# Why apparent compensation fades in a wide temperature window

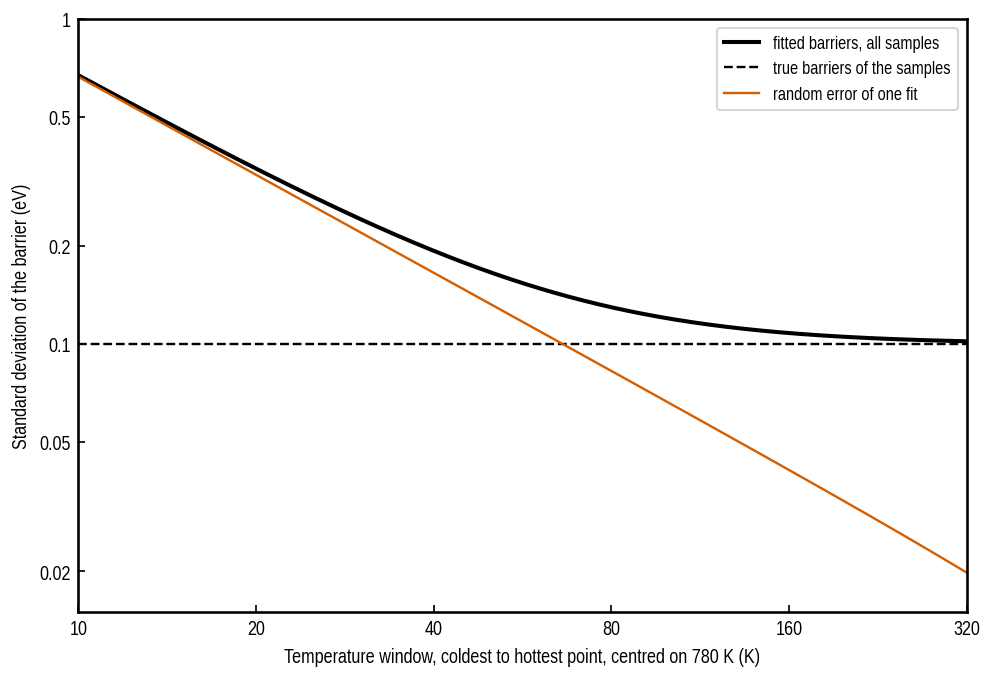

Arrhenius fits to repeated rate measurements often give barriers $E$ and prefactors $A$ that rise together. The figure shows how such a correlation can exist without any physical link between the two, and why it then fades.

It describes a model set of samples whose true barriers differ slightly while their true prefactors are all equal. Each rate constant $k$ is measured at five evenly spaced temperatures around 780 K, with an independent random error of 0.10 in $\ln k$.

Begin with the orange line. Each doubling of the window roughly halves the random error of the barrier, because the same errors in $\ln k$ tilt a long Arrhenius line less than a short one. The dashed line stays level: the samples' real differences do not depend on how they are measured. Independent contributions add as squares, so the black curve follows whichever is larger and bends over between them.

Now consider the prefactor. The data fix the fitted line well at their centre, near $1/(k_BT)=15\ \mathrm{eV^{-1}}$, but $\ln A$ is read at $1/(k_BT)=0$. If noise makes the line too steep by $\eta$, the intercept rises by about $15\ \mathrm{eV^{-1}}\times\eta$. A barrier error therefore carries a matching prefactor error with it. A true difference in barrier carries none here, since all samples share one $A$.

Only the orange part of the black scatter is thus tied to $\ln A$, and the correlation coefficient between fitted $\ln A$ and fitted $E$ is very nearly

$$r\approx\frac{\sigma_{\text{orange}}}{\sigma_{\text{black}}}.$$

On a logarithmic axis a ratio is a vertical distance, so the gap between the two solid curves displays the correlation directly. At the left edge the gap almost closes, and the fitted pairs lie close to a straight line. At the right edge the ratio is about $0.02/0.10=0.2$, and little of that line survives.

The changeover lies where orange crosses dashed. Read the window there from the horizontal axis. Noise and real differences contribute equally at that point, so $r\approx1/\sqrt2\approx0.71$. In any narrower window, most of the variance in the fitted barriers is measurement error. Halving the error in $\ln k$ would lower the orange line by a factor of two and move the crossing to about half that window.

The apparent compensation fades, then, because widening the window shrinks the errors that create it and leaves the real differences in place. Had the true prefactors risen with the true barriers, a correlation would have remained in the wide-window limit. This makes a wide window a useful test, provided that the reaction mechanism and the surface coverage stay the same across it.